# Stress-transfer modes of two Ge sheets on partly etched Si

## Problem

Two identical Ge sheets lie one above the other over a rigid base. Sacrificial Si fills the gap between base and lower sheet and the gap between the two sheets. A lateral etch has removed most of this Si and left one ridge in each gap, centred under the sheet and running along its full length.

The $x$ axis runs along the sheets, $y$ across them and $z$ upwards, each along a cubic crystal axis. While the ends are held, both sheets carry the same uniform axial stress $\sigma_0$ and the ridges carry no shear. Then both ends are cut free at $x=\pm L/2$. Tensile stress is positive.

| Quantity | Value |
|---|---|
| Sheet thickness $h$ | 8 nm |
| Sheet width $W$ | 20 nm |
| Ridge height $t$ | 10 nm |
| Ridge width $w$ | 2 nm |
| Sheet length $L$ | 150 nm |
| Initial stress $\sigma_0$ | compressive, magnitude 1 GPa |
| Ge: $C_{11}$, $C_{12}$, $C_{44}$ | 129, 48, 67 GPa |
| Si: $C_{11}$, $C_{12}$, $C_{44}$ | 165.64, 63.94, 79.51 GPa |

The elastic constants are compiled values (Ge: Råsander 2015; Si: Oses 2018). The geometry and the initial stress are given data of the exercise.

Find

1. the decay lengths for $N$ stacked sheets, and their values for $N=2$;
2. the axial stress left at mid-length in each sheet;
3. a length at which the upper sheet keeps at least a fraction $r=$ 0.9 of its initial stress at mid-length;
4. the growth of the longest decay length with $N$.

## Premises of the model

- The response is linear and elastic, with the bulk constants above.
- Each sheet has one axial displacement $u_j(x)$, measured from the state with held ends. Its axial stress is uniform over the cross-section, and the changes of its other normal stresses are zero.
- A ridge transmits shear and carries no axial force. Its shear strain is the difference of the displacements above and below it, divided by $t$.
- The base is rigid, so $u_0=0$. Nothing is attached to the top sheet from above.

## Solution

### Step 1: the two stiffnesses

Let $\varepsilon_x$ be the change of axial strain in a sheet and $\varepsilon_t$ the equal changes of the two transverse strains. The changes of stress obey

$$\Delta\sigma_x=C_{11}\varepsilon_x+2C_{12}\varepsilon_t,\qquad 0=C_{12}\varepsilon_x+(C_{11}+C_{12})\varepsilon_t .$$

Eliminating $\varepsilon_t$ gives Young's modulus along the cubic axis:

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

With the Ge constants, $E=$ 103 GPa.

A ridge sheared by a displacement difference $\Delta u$ exerts a force $C_{44}^{\rm Si}w\,\Delta u/t$ per unit length in $x$. Divided by the sheet width $W$, this is a traction $G\,\Delta u/t$ with the effective shear modulus

$$G=C_{44}^{\rm Si}\,\frac{w}{W} .$$

Its value is 7.95 GPa.

### Step 2: force balance

Number the sheets from the base upwards. The traction in the ridge below sheet $j$ is $\tau_j=G(u_j-u_{j-1})/t$. If sheet $j$ has moved further in $+x$ than its lower neighbour, this ridge pulls it back; the ridge above pulls it towards its upper neighbour. The balance of a short slice is therefore

$$h\frac{d\sigma_j}{dx}=\tau_j-\tau_{j+1},\qquad \sigma_j=\sigma_0+E\frac{du_j}{dx},\qquad \tau_{N+1}=0 .$$

Inserting the stresses and tractions gives

$$k_0^2\,\frac{d^2u_j}{dx^2}=2u_j-u_{j-1}-u_{j+1},\qquad k_0=\sqrt{\frac{Eht}{G}} .$$

The condition $\tau_{N+1}=0$ is met by a fictitious displacement $u_{N+1}=u_N$. The quantity $k_0$ is a length, because the units of the two moduli cancel. With $E/G=$ 13.0 and $ht=$ 80 nm², $k_0=$ 32.2 nm.

### Step 3: modes of $N$ sheets

Try displacements proportional to $\sin(j\theta)$ across the stack. This form vanishes at the base, $j=0$, and

$$2\sin j\theta-\sin(j-1)\theta-\sin(j+1)\theta=4\sin^2\!\frac{\theta}{2}\,\sin j\theta .$$

The condition at the top reads

$$\sin(N+1)\theta-\sin N\theta=2\cos\frac{(2N+1)\theta}{2}\,\sin\frac{\theta}{2}=0 ,$$

which is met by $\theta_m=(2m-1)\pi/(2N+1)$ for $m=1,\dots,N$. These angles lie between 0 and $\pi$, where $4\sin^2(\theta/2)$ increases with $\theta$. They thus supply $N$ different eigenvalues, the full number for $N$ coupled equations.

The amplitude $q_m(x)$ of a mode obeys $k_0^2q_m''=4\sin^2(\theta_m/2)\,q_m$. Its solutions are combinations of $e^{\pm x/\lambda_m}$ with

$$\boxed{\lambda_m=\frac{k_0}{2\sin\!\left[\dfrac{(2m-1)\pi}{2(2N+1)}\right]},\qquad m=1,\dots,N .}$$

### Step 4: two sheets

For $N=2$ the coupling matrix and its characteristic equation are

$$K=\begin{pmatrix}2&-1\\-1&1\end{pmatrix},\qquad \mu^2-3\mu+1=0 .$$

With $\varphi=(1+\sqrt5)/2$, which satisfies $\varphi^2=\varphi+1$, the roots are $\mu_1=\varphi^{-2}$ and $\mu_2=\varphi^2$. Since $\lambda=k_0/\sqrt\mu$,

$$\lambda_1=\varphi k_0,\qquad \lambda_2=k_0/\varphi .$$

The values are $\lambda_1=$ 52.1 nm and $\lambda_2=$ 19.9 nm.

The first row of $K$ gives the ratio of upper to lower displacement as $2-\mu$. The mode shapes (lower, upper) are then

- long mode: $(1,\ \varphi)$, both sheets moving the same way;
- short mode: $(1,\ -1/\varphi)$, the sheets moving in opposite directions.

### Step 5: stress after the cut

The free ends require $\sigma_j=0$, hence $E\,du_j/dx=-\sigma_0$ in both sheets at $x=\pm L/2$. Split this equal loading into modes:

$$a_1\begin{pmatrix}1\\ \varphi\end{pmatrix}+a_2\begin{pmatrix}1\\-1/\varphi\end{pmatrix}=\begin{pmatrix}1\\1\end{pmatrix}
\quad\Rightarrow\quad a_1=\frac{\varphi}{\sqrt5},\quad a_2=\frac{1}{\varphi\sqrt5} .$$

By symmetry the displacements are odd in $x$, so their derivatives are even and each mode's share of the stress varies as $\cosh(x/\lambda_m)$. At mid-length its factor relative to the end is

$$S_m=\frac{1}{\cosh(L/2\lambda_m)} .$$

The retained fractions $R_j=\sigma_j(0)/\sigma_0$ follow:

$$R_1=1-\frac{\varphi}{\sqrt5}S_1-\frac{1}{\varphi\sqrt5}S_2,\qquad
R_2=1-\frac{\varphi^2}{\sqrt5}S_1+\frac{1}{\varphi^2\sqrt5}S_2 .$$

For $L=$ 150 nm, $S_1=$ 0.449 and $S_2=$ 0.0461.

| Sheet | Retained fraction | Compression at mid-length |
|---|---|---|
| lower | 0.663 | 0.663 GPa |
| upper | 0.483 | 0.483 GPa |

Subtracting the two formulas and using $\varphi^2-\varphi=1$ gives

$$R_1-R_2=\frac{S_1-S_2}{\sqrt5} .$$

Because $\lambda_1>\lambda_2$, $S_1$ exceeds $S_2$ at every finite length. In this model the upper sheet therefore loses more of its mid-length stress than the lower one.

### Step 6: length for a required stress

The last term of $R_2$ is positive. Dropping it leaves a lower bound on the retained fraction, and this bound rises with $L$. Setting the bound equal to $r$ gives

$$L_r=2\lambda_1\,\operatorname{arcosh}\!\left[\frac{\varphi^2}{\sqrt5\,(1-r)}\right] .$$

For $r=$ 0.9, $L_r=$ 328 nm. Every length from $L_r$ upwards meets the requirement. At $L_r$ the dropped term adds 8.9 × 10⁻⁵ to the retained fraction.

The upper sheet's curve reaches the required fraction at a greater length than the lower sheet's. Plotted are the retained fractions $R_1$ and $R_2$ at mid-length against the sheet length $L$, for fixed $h=$ 8 nm, $W=$ 20 nm, $t=$ 10 nm and $w=$ 2 nm and the elastic constants of the table. The marked lines show $r=$ 0.9 and $L_r=$ 328 nm.

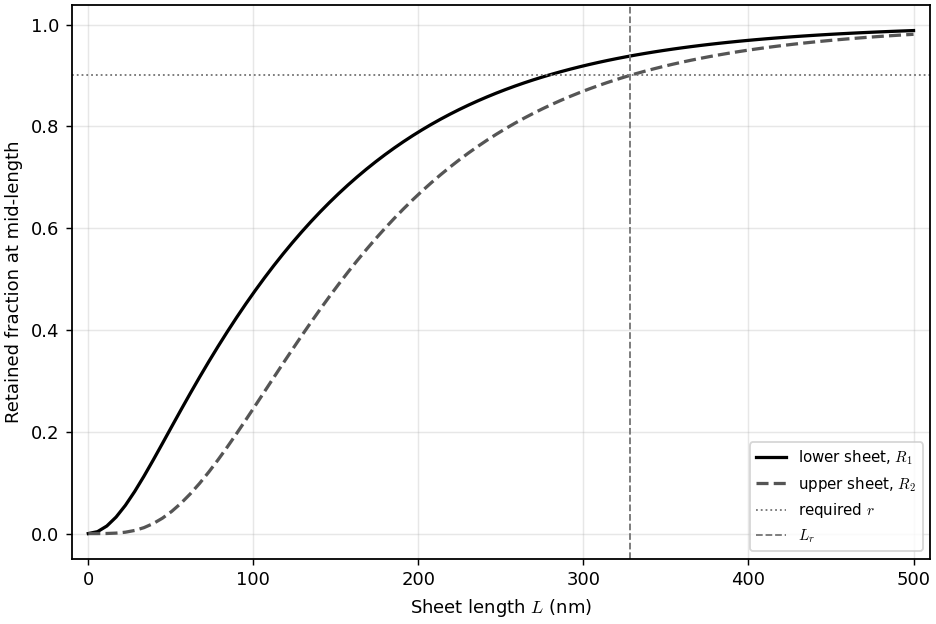

### Step 7: taller stacks

The longest decay length belongs to $m=1$. With $\xi=\pi/[2(2N+1)]$,

$$\frac{\lambda_1}{k_0(2N+1)/\pi}=\frac{\xi}{\sin\xi}\longrightarrow1\qquad(N\to\infty) .$$

The longest decay length thus grows as $k_0(2N+1)/\pi$, linearly in the number of sheets. For the same sheets and ridges:

| $N$ | $\lambda_1/k_0$ | $(2N+1)/\pi$ | $\lambda_1$ (nm) |
|---|---|---|---|
| 1 | 1 | 0.955 | 32.2 |
| 2 | 1.62 | 1.59 | 52.1 |
| 4 | 2.88 | 2.86 | 92.7 |
| 8 | 5.42 | 5.41 | 174 |

## Checks

**Force on the base.** Adding the balances of both sheets cancels the traction between them and leaves $h\,d(\sigma_1+\sigma_2)/dx=\tau_1$. Integrating from the middle to the free end gives

$$\int_0^{L/2}\tau_1\,dx=-h\,[\sigma_1(0)+\sigma_2(0)] ,$$

where $\tau_1=Gu_1/t$ and

$$u_1=-\frac{\sigma_0}{E}\sum_{m=1}^{2}a_m\lambda_m\frac{\sinh(x/\lambda_m)}{\cosh(L/2\lambda_m)} .$$

Both sides equal 9.16 N/m, a force per unit sheet width. The positive sign means that the compressed sheets expand towards their free ends and the lower ridge holds them back.

**Stiffnesses left out.** The model sets two ratios to zero, and the data give their sizes:

- The axial stiffness of a ridge, relative to that of a sheet, is $E_{\rm Si}wt/(EWh)=$ 0.158. Here $E_{\rm Si}$ follows from the formula of Step 1 with the Si constants.
- The shear compliance of a sheet through its thickness, relative to that of a ridge, is $[h/(C_{44}^{\rm Ge}W)]/[t/(C_{44}^{\rm Si}w)]=$ 0.0949.

Both are below one fifth. Each is proportional to $w/W$, so a wider ridge raises both.

## Answer

The two decay lengths are 52.1 nm and 19.9 nm. At mid-length the lower sheet keeps a compression of 0.663 GPa and the upper sheet 0.483 GPa. A length of 328 nm suffices for the upper sheet to keep the fraction 0.9. These are results of the model under the premises listed above.